# One straight bake line, two leakage paths: a wrong attempt and its repair

## The model cell

A model NOR cell stores charge $Q$ on its floating gate. I let the charge leave by two independent first-order paths, interpoly leakage (p) and tunnel-oxide leakage (t):

$$\frac{dQ}{dt}=-(k_p+k_t)\,Q,\qquad k_i=A_i e^{-\beta E_i},\qquad \beta=\frac{1}{k_BT}.$$

The prefactors $A_i>0$ and the energies $E_i$ do not depend on temperature. At constant temperature, with $k=k_p+k_t$, the charge decays as $Q=Q_0e^{-kt}$. The lifetime, defined as the time to lose a fraction $f$ of the charge, is therefore

$$t_f=\frac{-\ln(1-f)}{k}.$$

I take $f=$ 0.2. The assumed energies are $E_p=$ 1.2 eV and $E_t=$ 0.4 eV. The assumed rates at 523 K are $k_p=$ 3 × 10⁻⁷ s⁻¹ and $k_t=$ 3 × 10⁻⁸ s⁻¹, which fix both prefactors. All rates and lifetimes below are results of this model, computed without noise.

Three bakes give these total rates:

| $T$ (K) | $k$ (s⁻¹) |
|---|---|
| 548 | 1.06 × 10⁻⁶ |
| 523 | 3.30 × 10⁻⁷ |
| 498 | 9.80 × 10⁻⁸ |

I want the lifetime at 358 K.

## Wrong attempt

**This attempt is wrong, and so is its lifetime.** It uses the total rates in the table and ignores the two paths behind them.

1. I fit $y=\ln(k/k_*)$, with $k_*$ an arbitrary fixed rate, to the line $L(\beta)=a-\beta E_{\rm fit}$ by least squares with equal weights. The result is $E_{\rm fit}=$ 1.12 eV with $R^2=$ 0.99977.
2. *The fit is straight, so a single mechanism with energy $E_{\rm fit}$ sets the loss at every temperature.*
3. I extend the line to 358 K and read off $k_{\rm line}=$ 3.67 × 10⁻¹² s⁻¹.
4. With a year of 3.15576 × 10⁷ s, the lifetime comes out as 1930 years.

## The symptom

A single mechanism with constant prefactor and energy would give the same slope between any two bakes. I take the slopes pair by pair:

- between 548 K and 523 K: 1.15 eV;
- between 523 K and 498 K: 1.09 eV.

The energy falls toward the colder pair. Since these rates carry no noise, the difference contradicts step 2.

A further bake at 423 K makes the contradiction plainer. The line predicts 9.60 × 10⁻¹⁰ s⁻¹, while the cell gives 4.23 × 10⁻⁹ s⁻¹, faster by a factor of 4.41.

## The faulty line

Step 2 is the fault. One mechanism implies a straight line, but step 2 uses the converse. To test that converse I need the curvature that several paths produce, and how much of it a narrow bake range can show.

## Mended derivation

**Apparent energy.** For any number of independent paths, let $k=\sum_i k_i$ and $w_i=k_i/k$, so that $\sum_i w_i=1$. I define the apparent activation energy as minus the local slope:

$$E_{\rm app}=-\frac{d\ln k}{d\beta}=\frac{\sum_i E_i k_i}{k}=\sum_i w_iE_i .$$

It is the rate-weighted mean of the individual energies.

**Its derivative.** The weights change with $\beta$ as

$$\frac{dw_i}{d\beta}=w_i\,(E_{\rm app}-E_i).$$

Hence

$$\frac{dE_{\rm app}}{d\beta}=\sum_i w_iE_i(E_{\rm app}-E_i)=E_{\rm app}^2-\sum_i w_iE_i^2=-\operatorname{Var}(E).$$

It follows that $y''(\beta)=\operatorname{Var}(E)\ge 0$, so the Arrhenius plot is convex. For the two paths here,

$$\operatorname{Var}(E)=w_pw_t\,(E_p-E_t)^2\le\tfrac14(E_p-E_t)^2 ,$$

because $w_p+w_t=1$.

**Why the bakes looked straight.** Let a line $C$ meet $y$ at $\beta_a$ and $\beta_b$. The remainder theorem for linear interpolation gives

$$y(\beta)-C(\beta)=\tfrac12\operatorname{Var}(E)\big|_{\xi}\,(\beta-\beta_a)(\beta-\beta_b),$$

with $\xi$ in the smallest interval that contains $\beta$, $\beta_a$ and $\beta_b$.

I draw $C$ through the hottest and coldest bakes. At the middle bake, the bound on the variance limits the departure in $\ln k$ to 0.0902, whatever the split between the two paths. The departure in this cell is 0.0314, while $\ln k$ changes by 2.38 across the bakes. Two mechanisms therefore pass the straightness test of step 1.

**Which way the extrapolation errs.** Let the energies differ, so that the residual $r=y-L$ of the least-squares line is strictly convex. The fit conditions at the bake points $\beta_j$ are

$$\sum_j r(\beta_j)=0,\qquad \sum_j \beta_j\,r(\beta_j)=0 .$$

- A strictly convex function has at most two zeros, so the three residuals cannot all vanish.
- Residuals without a change of sign would violate the first condition.
- With one change of sign, at some $c$ between bake points, all nonzero terms of $\sum_j(\beta_j-c)\,r(\beta_j)$ would share one sign. That sum must vanish by the two conditions, so this case is excluded too.

The residuals therefore change sign twice. By convexity their order is plus, minus, plus, and $L$ crosses $y$ at two points inside the bake range. I take these crossings as $\beta_a$ and $\beta_b$ in the remainder formula. At any temperature below the bakes both brackets are positive, so

$$y>L,\qquad k>k_{\rm line},\qquad t_{\rm line}>t_f .$$

If all energies are equal, the plot is straight and the two lifetimes agree. Under the premises used (independent first-order paths, constant $A_i$ and $E_i$, noise-free rates), the high-temperature line never underestimates the lifetime at a lower temperature. Its lifetime is an upper bound.

## Size of the error in this cell

The weights show what the line missed:

| $T$ (K) | tunnel-oxide share of $k$ (%) | $E_{\rm app}$ (eV) |
|---|---|---|
| 548 | 4.26 | 1.17 |
| 523 | 9.09 | 1.13 |
| 498 | 19.6 | 1.04 |
| 358 | 99.7 | 0.402 |

Interpoly leakage carries most of the loss in all three bakes, and tunnel-oxide leakage carries most of it at 358 K. The fitted energy mainly describes the path that has become the minor one.

I now add the two rates at 358 K:

$$k=k_p+k_t .$$

This gives $k=$ 5.03 × 10⁻¹⁰ s⁻¹ and the following comparison:

| | lifetime at 358 K (years) |
|---|---|
| wrong: one extrapolated line | 1930 |
| mended: sum of both paths | 14.0 |

The wrong attempt overstates the lifetime by a factor

$$\frac{t_{\rm line}}{t_f}=\frac{k}{k_{\rm line}},$$

which is 137 for this model cell.

The plot below shows the total rate $k$ and the fitted line $k_{\rm line}$ against $\beta$, with $E_p=$ 1.2 eV, $E_t=$ 0.4 eV and the rates at 523 K held at their assumed values. The two curves nearly coincide across the three bakes, then separate toward lower temperature. Their vertical distance at 358 K is the factor by which the lifetime is overstated.

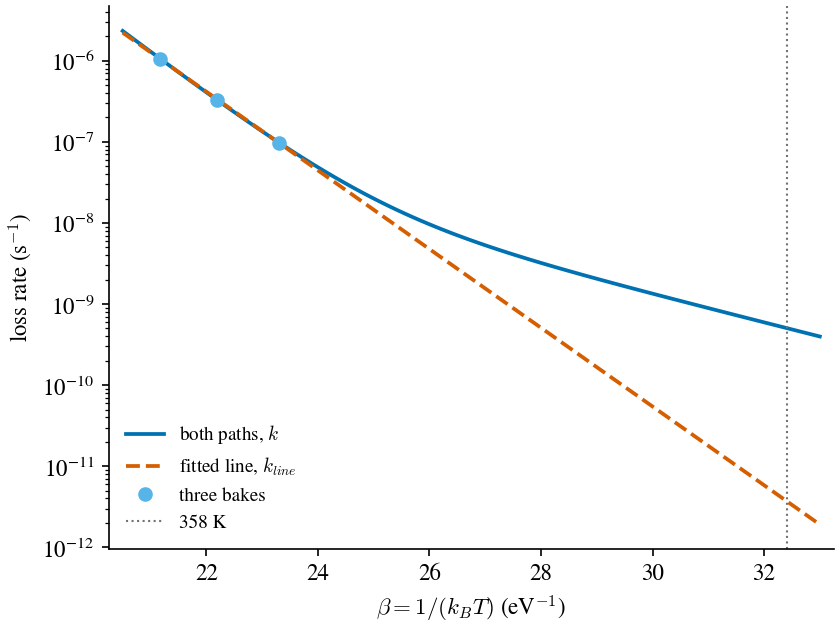

